# Margin comments on the Gell-Mann–Low theorem and the energy-shift formulas

**1. At "switch the interaction on slowly": the premises.** Hartree atomic units are used, so $\hbar=1$ and the switching rate $\epsilon>0$ is also an energy. With a real coupling $g$,

$$H_\epsilon(t)=H_0+g\,e^{-\epsilon|t|}V,\qquad H=H_\epsilon(0)=H_0+gV .$$

The derivation rests on three premises.

- (a) $H_0$ is self-adjoint. It has a normalised eigenvector $\Phi_0$ whose eigenvalue $E_0$ is non-degenerate and separated from the rest of the spectrum by a gap $\gamma>0$.
- (b) $V$ is symmetric and $H_0$-bounded: there are constants $\alpha,\beta$ with $\|V\psi\|\le\alpha\|H_0\psi\|+\beta\|\psi\|$ for every $\psi$ in the domain of $H_0$.
- (c) Every quantity is read as a power series in $g$, and the limit $\epsilon\to0$ is taken in each coefficient separately. This is the meaning of "order by order".

In the interaction picture $V_I(t)=e^{iH_0t}Ve^{-iH_0t}$, and the evolution operator obeys

$$i\,\partial_tU_\epsilon(t,t_0)=g\,e^{-\epsilon|t|}V_I(t)\,U_\epsilon(t,t_0),\qquad U_\epsilon(t_0,t_0)=1 .$$

The theorem concerns the evolved vector, its overlap with $\Phi_0$, and their ratio:

$$\psi_\epsilon=U_\epsilon(0,-\infty)\Phi_0,\qquad A_\epsilon=\langle\Phi_0|\psi_\epsilon\rangle,\qquad \chi_\epsilon=\psi_\epsilon/A_\epsilon .$$

The series for $A_\epsilon$ starts with 1, so $1/A_\epsilon$ and $\ln A_\epsilon$ are well-defined power series.

**2. At the Dyson series: the time integrals can be done.** For $t\le0$ write $U_\epsilon(t,-\infty)\Phi_0=\sum_n g^n\varphi_n(t)$ with $\varphi_0=\Phi_0$. Integrating the equation of motion and comparing powers of $g$ gives

$$\varphi_n(t)=-i\int_{-\infty}^t dt'\,e^{\epsilon t'}V_I(t')\,\varphi_{n-1}(t').$$

We claim that $\varphi_n(t)=e^{[n\epsilon+i(H_0-E_0)]t}c_n$ with time-independent vectors $c_n$. This holds for $n=0$ with $c_0=\Phi_0$. If it holds for $n-1$, the integrand is $e^{[n\epsilon+i(H_0-E_0)]t'}Vc_{n-1}$. The factor $e^{n\epsilon t'}$ removes the contribution of the lower limit, and the claim follows with

$$c_n=\frac{-i}{n\epsilon+i(H_0-E_0)}\,Vc_{n-1}=\frac{1}{E_0-H_0+in\epsilon}\,Vc_{n-1}.\tag{1}$$

The inverse exists because $H_0$ has a real spectrum. It maps into the domain of $H_0$, so by (b) $V$ can be applied again. The $n$th denominator contains $in\epsilon$ because $n$ switching factors have accumulated. At $t=0$ we have $\psi_\epsilon=\sum_n g^nc_n$.

**3. At $g\,\partial_g$: where the derivative comes from.** Rearrange (1) as

$$(H_0-E_0)c_n+Vc_{n-1}=in\epsilon\,c_n .$$

Multiply by $g^n$, sum over $n\ge1$, and use $(H_0-E_0)c_0=0$. Since $g\,\partial_g\,g^n=ng^n$, the result is

$$(H-E_0)\,\psi_\epsilon=i\epsilon\,g\,\partial_g\psi_\epsilon .\tag{2}$$

The derivative counts the interactions in each term, and with them the switching factors. No limit has been taken so far.

**4. At the ratio: why one divides by $A_\epsilon$.** The right side of (2) cannot be dropped for small $\epsilon$, because $\psi_\epsilon$ contains inverse powers of $\epsilon$. Already (1) gives

$$\langle\Phi_0|c_1\rangle=\frac{\langle\Phi_0|V|\Phi_0\rangle}{i\epsilon}.$$

To isolate such terms, define

$$\Delta_\epsilon=i\epsilon\,g\,\partial_g\ln A_\epsilon .\tag{3}$$

Insert $\psi_\epsilon=A_\epsilon\chi_\epsilon$ in (2), apply the product rule and divide by $A_\epsilon$:

$$(H-E_0-\Delta_\epsilon)\,\chi_\epsilon=i\epsilon\,g\,\partial_g\chi_\epsilon .\tag{4}$$

By construction $\langle\Phi_0|\chi_\epsilon\rangle=1$ for every $g$, so $\langle\Phi_0|\partial_g\chi_\epsilon\rangle=0$. Projecting (4) on $\Phi_0$ therefore gives

$$\Delta_\epsilon=g\,\langle\Phi_0|V|\chi_\epsilon\rangle .\tag{5}$$

**5. At "if the limit exists": the gap makes it exist.** Expand $\chi_\epsilon=\sum_{n\ge0}g^n\chi_n$ and $\Delta_\epsilon=\sum_{n\ge1}g^n\Delta_n$. Here $\chi_0=\Phi_0$, and the higher $\chi_n$ are orthogonal to $\Phi_0$. The coefficient of $g^n$ in (4) reads

$$(E_0-H_0+in\epsilon)\chi_n=V\chi_{n-1}-\sum_{k=1}^{n}\Delta_k\chi_{n-k}.$$

Let $Q=1-|\Phi_0\rangle\langle\Phi_0|$, and let $R(z)=Q\,(E_0+z-H_0)^{-1}Q$ be the resolvent in the space orthogonal to $\Phi_0$, with the inverse taken in that space. Applying $Q$ removes the term $k=n$. Together with (5) this yields

$$\Delta_n=\langle\Phi_0|V|\chi_{n-1}\rangle,\qquad \chi_n=R(in\epsilon)\Big[V\chi_{n-1}-\sum_{k=1}^{n-1}\Delta_k\chi_{n-k}\Big].\tag{6}$$

The singular denominator $in\epsilon$, which belongs to $\Phi_0$, no longer appears. By (a), $R(z)$ is bounded and analytic for $|z|<\gamma$. So is $H_0R(z)=(E_0+z)R(z)-Q$, and by (b) so is $VR(z)$.

Now argue by induction, starting from $\chi_0=\Phi_0$. If $\chi_k$ and $V\chi_k$ are analytic in $\epsilon$ near zero for $k<n$, then so are $\Delta_1,\dots,\Delta_n$ and the bracket in (6). Hence $\chi_n$, $H_0\chi_n$ and $V\chi_n$ are analytic for $|\epsilon|<\gamma/n$. In particular the limits

$$\Psi_n=\lim_{\epsilon\to0}\chi_n,\qquad E^{(n)}=\lim_{\epsilon\to0}\Delta_n$$

exist at every order. They obey (6) with $\epsilon=0$, which is the Rayleigh–Schrödinger recursion.

**6. At "is an eigenstate": the limit of equation (4).** The coefficient of $g^n$ on the right of (4) is $in\epsilon\chi_n$. It tends to zero because $\chi_n$ has a finite limit. Every term on the left converges by comment 5. With $\Psi=\sum_ng^n\Psi_n$ we obtain the Gell-Mann–Low theorem,

$$\boxed{\Psi=\lim_{\epsilon\to0}\frac{U_\epsilon(0,-\infty)\Phi_0}{\langle\Phi_0|U_\epsilon(0,-\infty)|\Phi_0\rangle},\qquad H\Psi=E\Psi,}\tag{7}$$

where $\langle\Phi_0|\Psi\rangle=1$. By (3) and (5) the energy shift is

$$\boxed{E-E_0=\lim_{\epsilon\to0}i\epsilon\,g\,\partial_g\ln\langle\Phi_0|U_\epsilon(0,-\infty)|\Phi_0\rangle=g\langle\Phi_0|V|\Psi\rangle .}\tag{8}$$

These are identities between power series. Under (a) and (b), the Kato–Rellich theorem states that for sufficiently small $|g|$ the operator $H$ has a single non-degenerate eigenvalue near $E_0$, analytic in $g$ together with its eigenvector. With the normalisation $\langle\Phi_0|\Psi\rangle=1$, their Taylor coefficients obey the same recursion, whose solution is unique. The series in (7) and (8) therefore converge for such $g$, and they describe the level that continues $E_0$. This eigenvalue is real for real $g$, so every $E^{(n)}$ is real.

**7. At the logarithm: what diverges is a phase.** Solve (3) term by term, using $\ln A_\epsilon=0$ at $g=0$:

$$\ln A_\epsilon=\sum_{n\ge1}\frac{g^n\Delta_n}{in\epsilon}=-\frac{i}{\epsilon}\sum_{n\ge1}\frac{g^nE^{(n)}}{n}+O(\epsilon^0).$$

Each coefficient of the logarithm has at most a simple pole, and the pole term is imaginary. It is the phase accumulated by the instantaneous level shift, since

$$\int_{-\infty}^0dt\sum_{n\ge1}\big(ge^{\epsilon t}\big)^nE^{(n)}=\frac1\epsilon\sum_{n\ge1}\frac{g^nE^{(n)}}{n}.$$

The division in (7) removes this phase. The derivative in (8) removes the weights $1/n$: without it, the second-order energy would come out halved.

**8. At Sucher's factor $\tfrac12$: the second half of the time axis.** Define $S_\epsilon=U_\epsilon(+\infty,-\infty)$. The composition law and unitarity give $S_\epsilon=U_\epsilon(0,+\infty)^\dagger\,U_\epsilon(0,-\infty)$.

Repeat comment 2 for $t\ge0$, integrating from $+\infty$ with the switching factor $e^{-\epsilon t}$. The outcome is (1) with $\epsilon$ replaced by $-\epsilon$, so we may write $U_\epsilon(0,+\infty)\Phi_0=\psi_{-\epsilon}=A_{-\epsilon}\chi_{-\epsilon}$. Comments 3 to 5 did not use the sign of $\epsilon$. Thus $\chi_{-\epsilon}$ tends to the same $\Psi$, and $\Delta_{-\epsilon}$ to the same $E-E_0$. The amplitude factorises:

$$\langle\Phi_0|S_\epsilon|\Phi_0\rangle=A_{-\epsilon}^*\,A_\epsilon\,\langle\chi_{-\epsilon}|\chi_\epsilon\rangle .$$

Conjugating $\Delta_{-\epsilon}=-i\epsilon\,g\,\partial_g\ln A_{-\epsilon}$ gives $\Delta_{-\epsilon}^*=i\epsilon\,g\,\partial_g\ln A_{-\epsilon}^*$. The two sign changes cancel, and the two halves of the time axis add:

$$\Delta^S_\epsilon\equiv\frac{i\epsilon}{2}\,g\,\partial_g\ln\langle\Phi_0|S_\epsilon|\Phi_0\rangle=\frac{\Delta_\epsilon+\Delta_{-\epsilon}^*}{2}+\frac{i\epsilon}{2}\,g\,\partial_g\ln\langle\chi_{-\epsilon}|\chi_\epsilon\rangle .\tag{9}$$

The last overlap is a series that starts with 1 and whose coefficients have finite limits. Each coefficient of its logarithm is a polynomial in these, so the prefactor $\epsilon$ makes the last term vanish. Because $E-E_0$ is real, the first term tends to $E-E_0$. This proves Sucher's form,

$$\boxed{E-E_0=\lim_{\epsilon\to0}\frac{i\epsilon}{2}\,g\,\partial_g\ln\langle\Phi_0|S_\epsilon|\Phi_0\rangle .}\tag{10}$$

**9. At the two formulas: they differ before the limit.** At first order both give $\langle\Phi_0|V|\Phi_0\rangle$ for every $\epsilon$. For second order, let $m$ label the other eigenstates $\Phi_m$ of $H_0$, with sums including any continuum. Put $\omega_m=E_m-E_0$ and $V_{m0}=\langle\Phi_m|V|\Phi_0\rangle$.

By (6), $\chi_1$ has components $V_{m0}/(i\epsilon-\omega_m)$. The $g^2$ coefficient of $\ln\langle\chi_{-\epsilon}|\chi_\epsilon\rangle$ is then $\sum_m|V_{m0}|^2/(i\epsilon-\omega_m)^2$. Equations (6) and (9) give the second-order coefficients

$$\Delta_2=\sum_m\frac{|V_{m0}|^2}{i\epsilon-\omega_m},\qquad \Delta_2^S=\sum_m|V_{m0}|^2\,\frac{2i\epsilon-\omega_m}{(i\epsilon-\omega_m)^2}.\tag{11}$$

Subtracting their common limit $E^{(2)}=-\sum_m|V_{m0}|^2/\omega_m$ leaves

$$\Delta_2-E^{(2)}=i\epsilon\sum_m\frac{|V_{m0}|^2}{\omega_m(i\epsilon-\omega_m)},\qquad \Delta_2^S-E^{(2)}=-\epsilon^2\sum_m\frac{|V_{m0}|^2}{\omega_m(i\epsilon-\omega_m)^2}.$$

Put $\nu=\|\Psi_1\|^2=\sum_m|V_{m0}|^2/\omega_m^2$. Since $|i\epsilon-\omega_m|\ge|\omega_m|\ge\gamma$,

$$|\Delta_2-E^{(2)}|\le\nu\epsilon,\qquad |\Delta_2^S-E^{(2)}|\le\nu\epsilon^2/\gamma .\tag{12}$$

At this order Sucher's form has no error linear in $\epsilon$.

**10. At the example: Li⁺ from the hydrogenic reference.** Take two non-relativistic electrons in a spin singlet around a fixed point nucleus with $Z=3$:

$$H_0=\sum_{k=1}^2\Big(-\tfrac12\nabla_k^2-\frac{Z}{r_k}\Big),\qquad V=\frac1{r_{12}},\qquad \Phi_0=\frac{Z^3}{\pi}e^{-Z(r_1+r_2)} .$$

The full repulsion corresponds to $g=1$. The hydrogenic levels $-Z^2/2n^2$ give a non-degenerate $E_0=-Z^2$. Raising one electron to the second shell costs $\gamma=3Z^2/8$, or 3.375 hartree, so (a) holds. By Kato's theorem each Coulomb term is bounded relative to the kinetic energy with arbitrarily small relative bound, which gives (b).

Use the coordinates $s=r_1+r_2$, $d=r_1-r_2$ and $u=r_{12}$, with volume element $\pi^2u(s^2-d^2)\,ds\,du\,dd$. For a function $f$ even in $d$, the average over $\Phi_0^2$ is

$$\overline f=2Z^6\int_0^\infty ds\int_0^s du\int_0^u dd\;e^{-2Zs}\,u\,(s^2-d^2)\,f .$$

Integrating successively over $d$, $u$ and $s$ in this region gives the moments

$$J(p,q,l)=\iiint e^{-2Zs}s^pd^{\,q}u^l=\frac{(p+q+l+2)!}{(q+1)(q+l+2)(2Z)^{p+q+l+3}} .$$

Hence $E^{(1)}=\overline{1/u}=2Z^6[J(2,0,0)-J(0,2,0)]=5Z/8$.

For the higher orders we assume a model: $H_0$ and $V$ are projected on the seven functions $F_j\Phi_0$ with $F_j=1,\,s,\,u,\,s^2,\,su,\,u^2,\,d^2$. Results beyond first order are those of this model. The space contains $\Phi_0$, so $E_0$ and $E^{(1)}$ are unchanged, and by the min–max principle the gap is at least $\gamma$. The premises therefore hold in the model too.

The overlap matrix is $N_{ij}=\overline{F_iF_j}$, and the matrix of $V$ is $W_{ij}=\overline{F_iF_j/u}$. Integration by parts with $H_0\Phi_0=E_0\Phi_0$ gives the matrix of $H_0-E_0$ as $K_{ij}=\tfrac12\sum_k\overline{\nabla_kF_i\cdot\nabla_kF_j}$. By the chain rule, with subscripts $s,d,u$ for partial derivatives,

$$\begin{aligned}\tfrac12\sum_k\nabla_kF\cdot\nabla_kG={}&F_sG_s+F_dG_d+F_uG_u+\frac{s(u^2-d^2)}{u(s^2-d^2)}(F_sG_u+F_uG_s)\\&+\frac{d(s^2-u^2)}{u(s^2-d^2)}(F_dG_u+F_uG_d).\end{aligned}$$

Every matrix element is thus a sum of moments $J$. On coefficient columns, $H_0-E_0$ acts as $N^{-1}K$ and $V$ as $N^{-1}W$, and the scalar product is $x^\dagger Ny$. The recursion (6) at $\epsilon=0$ gives, in hartree:

| $n$ | $E^{(n)}$ | $E$ through order $n$ at $g=1$ |
|---|---|---|
| 1 | 1.875000 | -7.125000 |
| 2 | -0.156602 | -7.281602 |
| 3 | 0.001686 | -7.279916 |
| 4 | 0.000322 | -7.279594 |

The lowest root $\lambda$ of $\det(K+W-\lambda N)=0$ gives the model's ground-state energy $E_0+\lambda$ = -7.279505 hartree. By the Rayleigh–Ritz principle this is an upper bound on the ground-state energy of the unprojected $H$. The fourth-order sum differs from it by 9.0 × 10⁻⁵ hartree.

At finite switching rate, (11) gives the following values, again in hartree:

| $\epsilon$ | $\operatorname{Re}\Delta_2$ | $\operatorname{Im}\Delta_2$ | $\lvert\Delta_2-E^{(2)}\rvert$ | $\operatorname{Re}\Delta_2^S$ | $\operatorname{Im}\Delta_2^S$ | $\lvert\Delta_2^S-E^{(2)}\rvert$ |
|---|---|---|---|---|---|---|
| 1 | -0.150723 | −0.0259 | 0.0265 | -0.161760 | −0.00278 | 0.00586 |
| 0.1 | -0.156540 | −0.00273 | 0.00273 | -0.156665 | −3.16 × 10⁻⁶ | 6.26 × 10⁻⁵ |
| 0.01 | -0.156602 | −2.73 × 10⁻⁴ | 2.73 × 10⁻⁴ | -0.156603 | −3.17 × 10⁻⁹ | 6.27 × 10⁻⁷ |

The model has $\nu$ = 0.0273, and every row satisfies the bounds (12). Between the last two rows $\epsilon$ falls by a factor of ten. The second-order error of the one-sided formula (8) then falls by a factor of 10.0, and that of Sucher's formula (10) by a factor of 99.9, as both approach $E^{(2)}$ = -0.156602 hartree.

Slopes of 1 and 2 on logarithmic axes carry the two bounds (12) ever further apart as the switching slows, drawn here for the Li⁺ model with $\nu$ = 0.0273 and $\gamma$ = 3.375 hartree. The points are the errors from the table. Those of the one-sided formula lie almost on their bound, while Sucher's run a little below theirs, at 0.77 of it for $\epsilon$ = 0.01 hartree.

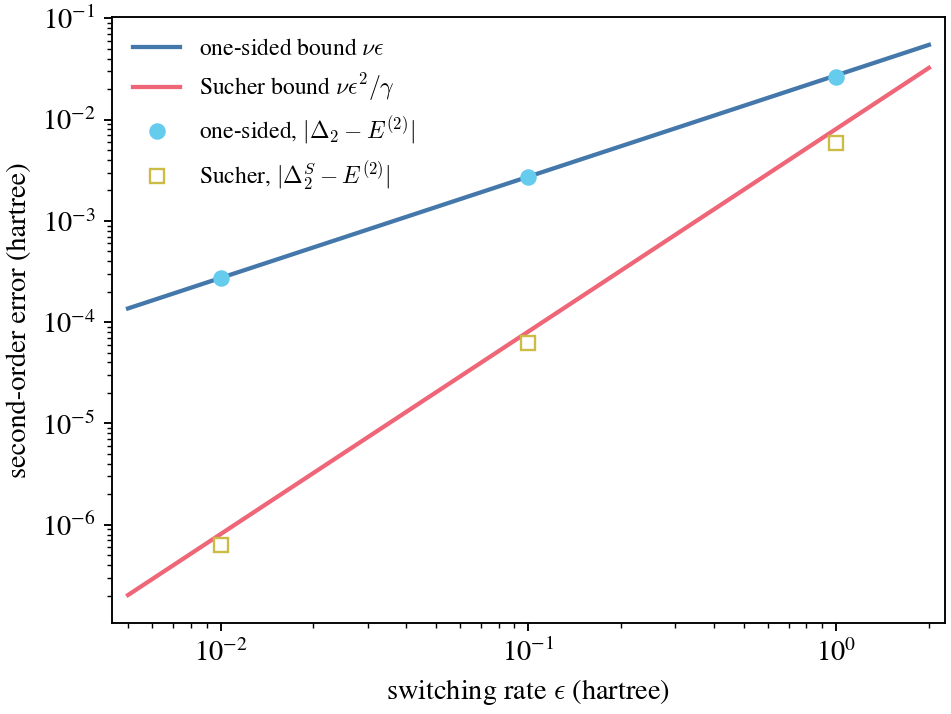

